## Alias matrix for bias from omitted terms

### A. Premises and conventions

An experiment has $n$ runs with responses collected in the column vector $y$. A prime denotes the transpose, and $\|v\|^2=v'v$. The mean response is

$$E[y]=X_1\beta_1+X_2\beta_2, \tag{1}$$

where $X_1$ is $n\times p$, $X_2$ is $n\times q$, and $\beta_1$, $\beta_2$ are unknown constant vectors. The analyst fits the terms in $X_1$ and omits those in $X_2$. The premises are these.

1. The matrices $X_1$ and $X_2$ are fixed. Their rows describe the runs that were executed and retained. If runs were lost, the loss did not depend on the random errors, so that (1) holds for the retained runs.
2. The columns of $X_1$ are linearly independent: $X_1v=0$ implies $v=0$. Section E removes this premise.
3. The estimate $b$ minimises the unweighted sum of squares $S(t)=\|y-X_1t\|^2$ over all vectors $t$ of length $p$.

Sections F and G add a premise about the error covariance. The bias result needs none.

### B. The least-squares estimate

For any $v\neq0$, premise 2 gives $v'X_1'X_1v=\|X_1v\|^2>0$. The matrix $X_1'X_1$ is therefore positive definite and has an inverse. Define

$$b=(X_1'X_1)^{-1}X_1'y. \tag{2}$$

Multiplication by $X_1'X_1$ gives the normal equations $X_1'X_1b=X_1'y$, or equivalently

$$X_1'(y-X_1b)=0. \tag{3}$$

To show that this $b$ is the minimiser, write $y-X_1t=(y-X_1b)-X_1(t-b)$ and expand the square. The cross term is $-2(t-b)'X_1'(y-X_1b)$, which vanishes by (3). Hence

$$S(t)=S(b)+(t-b)'X_1'X_1(t-b). \tag{4}$$

The last term is positive unless $t=b$. The minimiser exists, is unique and is given by (2).

### C. Expectation and the alias matrix

The matrix multiplying $y$ in (2) is fixed, so expectation passes through it. Inserting (1),

$$
\begin{aligned}
E[b]&=(X_1'X_1)^{-1}X_1'(X_1\beta_1+X_2\beta_2)\\
&=(X_1'X_1)^{-1}X_1'X_1\beta_1+(X_1'X_1)^{-1}X_1'X_2\beta_2 .
\end{aligned}
$$

The first product of matrices is the identity. Therefore

$$\boxed{E[b]=\beta_1+A\beta_2,\qquad A=(X_1'X_1)^{-1}X_1'X_2.} \tag{5}$$

The matrix $A$ is $p\times q$. Its entry $A_{ij}$ is the bias in fitted coefficient $i$ per unit of omitted coefficient $j$. It contains neither the responses nor the unknown coefficients, so it can be calculated from the list of runs and the two sets of terms.

Column $j$ of $A$ has the form (2) with $y$ replaced by column $j$ of $X_2$. It is thus the coefficient vector obtained by regressing that omitted column on the fitted columns. In particular,

$$X_1'(X_2-X_1A)=0. \tag{6}$$

Since $(X_1'X_1)^{-1}$ is invertible, $A=0$ exactly when $X_1'X_2=0$. Orthogonality between every fitted and every omitted column is thus necessary and sufficient for zero bias at every value of $\beta_2$.

**Bias of a prediction.** At one setting let $f$ contain the values of the fitted terms and $g$ those of the omitted terms. The true mean is $f'\beta_1+g'\beta_2$, and the prediction is $f'b$. By (5),

$$E[f'b]-(f'\beta_1+g'\beta_2)=(f'A-g')\beta_2. \tag{7}$$

The first part on the right comes from biased coefficients and the second from the missing terms themselves.

**Dependence on the coding.** The bias refers to the particular $\beta_1$ defined by (1). Let $C$ be any fixed $p\times q$ matrix and replace the omitted columns by $\tilde X_2=X_2+X_1C$. The same mean can be written

$$X_1\beta_1+X_2\beta_2=X_1(\beta_1-C\beta_2)+\tilde X_2\beta_2 .$$

The fitted coefficients now have the true values $\tilde\beta_1=\beta_1-C\beta_2$, and the new alias matrix is

$$\tilde A=(X_1'X_1)^{-1}X_1'(X_2+X_1C)=A+C .$$

The expectation is unchanged, because $\tilde\beta_1+\tilde A\beta_2=\beta_1+A\beta_2$. The division between true coefficient and bias does change. With $C=-A$ the bias is zero, and the true coefficient vector becomes $\beta_1+A\beta_2$. A statement of bias therefore has to name the coding in which the terms are defined.

### D. Regular, nonregular and damaged designs

Formula (5) uses no symmetry of the design. The design determines what values the entries of $A$ take.

**Regular two-level designs.** Code the levels of $k$ factors as $\pm1$. The $2^k$ possible runs form a group under entrywise multiplication. A regular design consists of a coset $rK$ of a subgroup $K$, with every run repeated equally often. Each model column is a product of factors, $w(x)=\prod_{i\in W}x_i$; the empty product gives the intercept. Such a function satisfies $w(xz)=w(x)w(z)$.

Consider the sum of $w$ over the $n$ runs. If $w(z)=1$ for every $z$ in $K$, then $w$ is constant on the coset and the sum is $n$ or $-n$. Otherwise some $z$ in $K$ has $w(z)=-1$. Multiplication by $z$ permutes the runs of the coset but reverses the sign of every term. The sum then equals its own negative and is zero.

The product of two model columns is again such a function, since squared factors equal 1. Two columns are therefore either equal up to sign or orthogonal. Premise 2 excludes the first possibility within $X_1$, so $X_1'X_1=nI$ and

$$A=\frac1n X_1'X_2,\qquad A_{ij}\in\{-1,0,1\}. \tag{8}$$

No omitted column can be equal up to sign to two fitted columns, because those two would then be equal up to sign to each other. Each column of $A$ has at most one nonzero entry.

As an example take the four runs with $x_1x_2x_3=1$. Fit the intercept and three main effects, in this order, and omit $x_1x_2$, $x_1x_3$, $x_2x_3$. On these runs $x_1=x_2x_3$, $x_2=x_1x_3$ and $x_3=x_1x_2$, so

$$A=P,\qquad P=\begin{pmatrix}0&0&0\\0&0&1\\0&1&0\\1&0&0\end{pmatrix}. \tag{9}$$

**A nonregular design.** Take the four runs with $x_1x_2x_3=1$ once and the four runs with $x_1x_2x_3=-1$ twice, twelve runs in all. Within each half the fitted columns are orthogonal, so the contributions to $X_1'X_1$ are $4I$ and $8I$, with sum $12I$. On the second half $x_1=-x_2x_3$, and likewise for the other two factors. The contributions to $X_1'X_2$ are $4P$ and $-8P$. Hence

$$A=\frac{4P-8P}{12}=-\frac13P. \tag{10}$$

The entries $-1/3$ are impossible under (8), so the design is nonregular. Each main effect carries minus one third of the interaction between the other two factors.

**A damaged design.** Suppose one run is lost from a design satisfying premise 2. Let $f'$ and $g'$ be its rows in $X_1$ and $X_2$. Write

$$M=X_1'X_1,\qquad h=f'M^{-1}f,\qquad e'=g'-f'A .$$

Here $h$ is the leverage of the lost run, and $e'$ holds the residuals of the omitted columns at that run. Removing the run changes $M$ to $M-ff'$ and $X_1'X_2$ to $X_1'X_2-fg'$. The determinant identity $\det(M-ff')=(1-h)\det M$ shows that the reduced matrix is invertible exactly when $h\neq1$.

In that case the new alias matrix $A_d$ satisfies

$$(M-ff')A_d=X_1'X_2-fg'.$$

Put $A_d=A+D$ and use $MA=X_1'X_2$:

$$(M-ff')D=-fg'+ff'A=-fe'. \tag{11}$$

Direct multiplication gives $(M-ff')M^{-1}f=f-hf=(1-h)f$. The matrix $D=-M^{-1}fe'/(1-h)$ therefore solves (11), and invertibility makes it the unique solution. The result is

$$A_d=A-\frac{M^{-1}f\,e'}{1-h}. \tag{12}$$

The loss leaves $A$ unchanged if the omitted columns have zero residuals at the lost run. Otherwise $e\neq0$, and $f\neq0$ makes the correction nonzero; if $f=0$, the correction vanishes as well.

Formula (7) gives the prediction bias at the setting of the lost run. From (12), $f'A_d=f'A-he'/(1-h)$, and so

$$f'A_d-g'=-e'-\frac{h}{1-h}e'=-\frac{e'}{1-h}. \tag{13}$$

Before the loss the corresponding row was $-e'$. The loss multiplies the prediction bias at that setting by $1/(1-h)$.

### E. When lost runs destroy full column rank

If the columns of $X_1$ are linearly dependent, $X_1'X_1$ has no inverse and (5) cannot be used as written. Some combinations of coefficients can still be estimated.

The equation $X_1'X_1v=0$ implies $\|X_1v\|^2=0$, hence $X_1v=0$. Thus $X_1'X_1$ and $X_1$ have the same null space and the same rank. The column space of $X_1'X_1$ lies in that of $X_1'$ and has the same dimension, so the two spaces coincide. Consequently the equations

$$X_1'X_1b=X_1'y,\qquad X_1'X_1A=X_1'X_2 \tag{14}$$

both have solutions, although these are not unique.

Let $H$ be the orthogonal projector onto the column space of $X_1$. By (14), $y-X_1b$ and the columns of $X_2-X_1A$ are orthogonal to that space. Therefore $X_1b=Hy$ and $X_1A=HX_2$ for every choice of solutions.

Now take a combination $c'\beta_1$ with $c=X_1'u$ for some vector $u$. Its estimate $c'b=u'X_1b=u'Hy$ does not depend on which solution $b$ was chosen. Since $HX_1=X_1$,

$$
\begin{aligned}
E[c'b]&=u'H(X_1\beta_1+X_2\beta_2)\\
&=u'X_1\beta_1+u'X_1A\beta_2=c'\beta_1+c'A\beta_2 .
\end{aligned} \tag{15}
$$

The alias rule survives for such combinations, with any solution $A$ of (14).

For example, remove the run $(-1,-1,1)$ from the four runs used in (9). Three runs cannot determine four coefficients. The difference between the means at $(1,1,1)$ and $(1,-1,-1)$ is nevertheless

$$2(\beta_2+\beta_3)+2(\beta_{12}+\beta_{13}),$$

where the subscripts here name factors and interactions. Half this difference estimates $\beta_2+\beta_3$ with bias $\beta_{12}+\beta_{13}$. The separate main effects are not determined by the three means.

### F. Replication does not remove the bias

Restore premise 2 and add the premise that the errors are uncorrelated with common variance $\sigma^2$, so that $\operatorname{Cov}(y)=\sigma^2I$. From (2),

$$\operatorname{Cov}(b)=(X_1'X_1)^{-1}X_1'(\sigma^2I)X_1(X_1'X_1)^{-1}=\sigma^2(X_1'X_1)^{-1}. \tag{16}$$

Repeat the complete set of runs $m$ times. Both $X_1'X_1$ and $X_1'X_2$ are multiplied by $m$. The covariance in (16) is divided by $m$, whereas the factors cancel in $A$. As $m$ grows, the estimate concentrates around $\beta_1+A\beta_2$, not around $\beta_1$ unless $A\beta_2=0$.

### G. Effect on the residual variance

Keep the premises of Section F and let $n>p$. With full column rank the projector is $H=X_1(X_1'X_1)^{-1}X_1'$, and the residual vector is $(I-H)y$. Write $y=E[y]+\varepsilon$. Since $(I-H)X_1=0$,

$$(I-H)y=(I-H)X_2\beta_2+(I-H)\varepsilon .$$

The cross term has zero expectation. The matrix $I-H$ is symmetric and equals its own square, so

$$E\|(I-H)\varepsilon\|^2=E[\varepsilon'(I-H)\varepsilon]=\sigma^2\operatorname{tr}(I-H).$$

By cyclic invariance of the trace, $\operatorname{tr}H=\operatorname{tr}[(X_1'X_1)^{-1}X_1'X_1]=p$. With $HX_2=X_1A$, division by $n-p$ gives

$$E\!\left[\frac{\|y-X_1b\|^2}{n-p}\right]=\sigma^2+\frac{\|(X_2-X_1A)\beta_2\|^2}{n-p}. \tag{17}$$

The omitted terms enter the coefficients through $A$. The part of those terms that the fitted columns cannot reproduce enters the residual mean square.

### H. Numerical illustration: a straight line fitted to a curved resist dose response

A model resist line is exposed at five equally spaced doses. The central dose is $D_0=$ 300 J/m², and the distance from the centre to either end is $\Delta=$ 50 J/m². The coded dose is $x=(D-D_0)/\Delta$, with levels $-1,-1/2,0,1/2,1$ and one run at each level. The mean line width is taken as

$$\mu(x)=w_0-ax+qx^2-rx^3,$$

with assumed parameters $w_0=$ 40 nm, $a=$ 4 nm, $q=$ 0.8 nm and $r=$ 0.2 nm. The fit contains an intercept and a slope. Thus $\beta_1=(w_0,-a)'$ and $\beta_2=(q,-r)'$. In this coding the true slope coefficient $-a$ is the derivative of $\mu$ at the central dose.

**All five runs.** The sums of $x$ and $x^3$ vanish by symmetry. The sums of $x^2$ and $x^4$ are $5/2$ and $17/8$. Therefore

$$M=\begin{pmatrix}5&0\\0&5/2\end{pmatrix},\qquad
X_1'X_2=\begin{pmatrix}5/2&0\\0&17/8\end{pmatrix},\qquad
A=\begin{pmatrix}1/2&0\\0&17/20\end{pmatrix}.$$

The quadratic term biases the intercept, and the cubic term biases the slope. The expected coefficients are

$$E[b_0]=w_0+\frac q2,\qquad E[b_1]=-a-\frac{17}{20}r,$$

with values 40.4 nm and −4.17 nm per coded unit.

**Highest dose lost.** The lost run has $f=g=(1,1)'$. It follows that

$$M^{-1}f=\begin{pmatrix}1/5\\2/5\end{pmatrix},\qquad h=\frac35,\qquad e'=\left(\frac12,\frac3{20}\right).$$

Since $1/(1-h)=5/2$, formula (12) gives

$$A_d=\begin{pmatrix}1/2&0\\0&17/20\end{pmatrix}-\begin{pmatrix}1/2\\1\end{pmatrix}\left(\frac12,\frac3{20}\right)
=\begin{pmatrix}1/4&-3/40\\-1/2&7/10\end{pmatrix}.$$

The quadratic term now biases the slope too. The expected coefficients become

$$E[b_0]=w_0+\frac q4+\frac{3r}{40},\qquad E[b_1]=-a-\frac q2-\frac{7r}{10},$$

with values 40.2 nm and −4.54 nm per coded unit. Dividing the slopes by $\Delta$ gives −0.0834 nm per J/m² for five runs and −0.0908 nm per J/m² for four. The true derivative at the centre is −0.0800 nm per J/m².

The following table compares the means, with all widths in nm.

| $x$ | Dose (J/m²) | True mean | Expected five-run fit | Expected four-run fit |
|---|---|---|---|---|
| $-1$ | 250 | 45.000 | 44.570 | 44.755 |
| $-1/2$ | 275 | 42.225 | 42.485 | 42.485 |
| $0$ | 300 | 40.000 | 40.400 | 40.215 |
| $1/2$ | 325 | 38.175 | 38.315 | 37.945 |
| $1$ | 350 | 36.600 | 36.230 | 35.675 |

At the highest dose, the five-run prediction has bias −0.370 nm. Extrapolation from the other four doses has bias −0.925 nm. Their ratio is $1/(1-h)=5/2$, in agreement with (13).

The plot below shows the prediction bias, the expected fit minus the true mean, across the dose range for both fits, with $q=$ 0.8 nm and $r=$ 0.2 nm held fixed. The curves cross at $x=-1/2$; above that dose the four-run curve lies below the five-run curve, and the gap widens steadily up to the lost run at $x=1$.

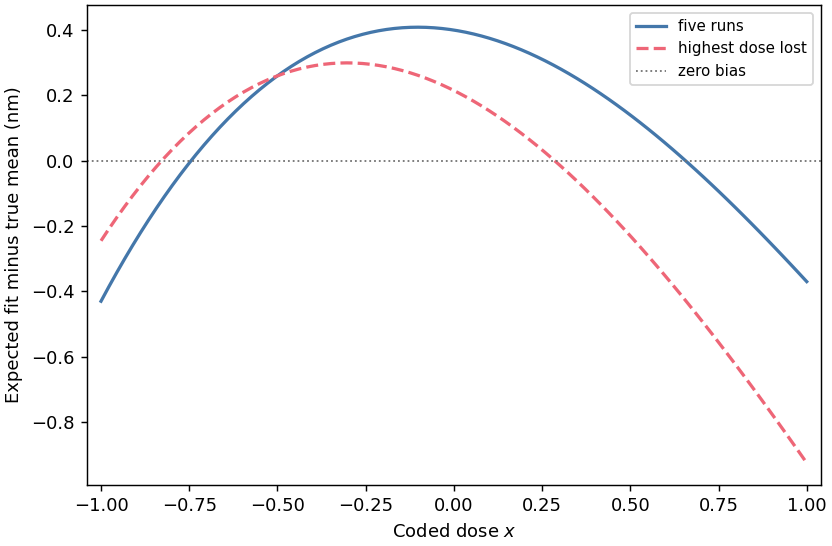

For the five-run fit, the omitted columns leave residual sums of squares $7/8$ and $9/40$, with zero cross product by symmetry. Under the error premise of Section F, equation (17) adds

$$\frac13\left(\frac78q^2+\frac9{40}r^2\right)$$

to the expected residual mean square, or 0.190 nm². For the damaged design, the slope bias in this model is −0.540 nm per coded unit, which is 13.5 % of the true central slope.